We modelled dispersion, the weak attraction between mutually induced dipoles, with 125 identical polarizable beads, arranged either as a straight chain or folded into a cube. Local coupled-cluster methods save work by dropping bead pairs whose estimated attraction is below a threshold $\tau$. We solved the model with and without these pairs to find the error this causes.

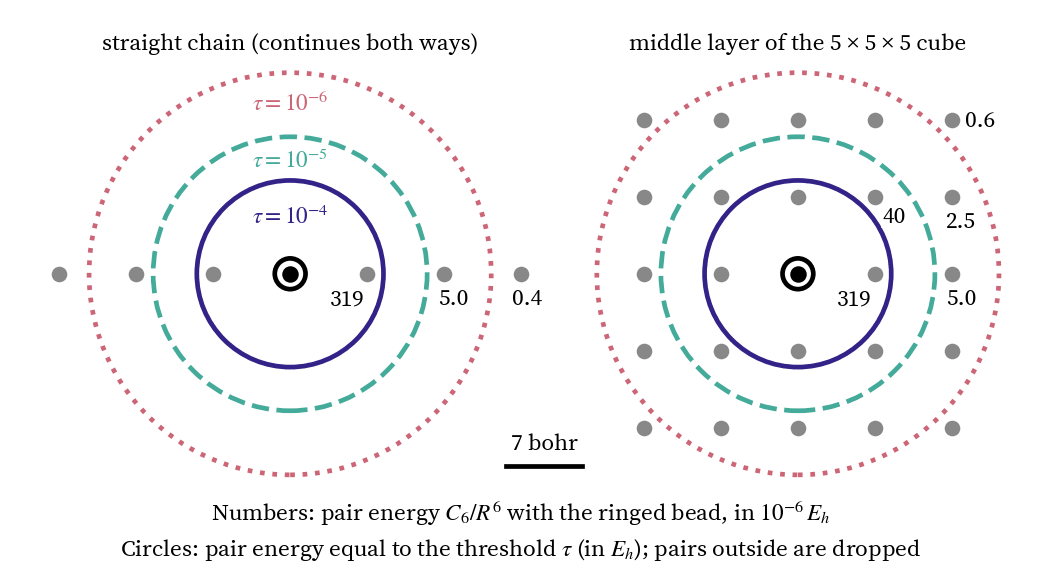

**Figure 1.** Pairs kept and dropped for one bead (ringed) in the chain and at the centre of the cube. Neighbouring beads are 7 bohr apart. Numbers give the strength of attraction from the leading $C_6/R^6$ estimate, where $R$ is the distance and $C_6$ a constant of the beads; $E_h$ is the hartree, 627.5 kcal/mol.

At $\tau=10^{-5}\,E_h$ (green dashed circle), the ringed bead in the chain loses about $11\times10^{-6}\,E_h$ of attraction, nearly all of it from the two beads just outside the circle. In the cube, the layer shown already loses about $42\times10^{-6}\,E_h$. The beads marked 2.5 and their mirror images contribute as much to this loss as those marked 5.0, because they are twice as numerous. The corner beads hardly matter.

Loosening the threshold to $10^{-4}\,E_h$ (blue solid circle) leaves the whole chain's error unchanged at 0.55 kcal/mol, as the band between the blue and green circles in the left panel explains. In the right panel, the same band costs the ringed bead a further $160\times10^{-6}\,E_h$, and the whole cube's error rises from 3.0 to 15.6 kcal/mol. The errors therefore do not cancel in the folding energy, which is 50 kcal/mol in favour of the cube. Dropping pairs weakens that preference by 15.1, 2.4 and 0.5 kcal/mol at $\tau=10^{-4}$, $10^{-5}$ and $10^{-6}\,E_h$. For this model and size, only the red dotted circle is wide enough for an accuracy of 1 kcal/mol.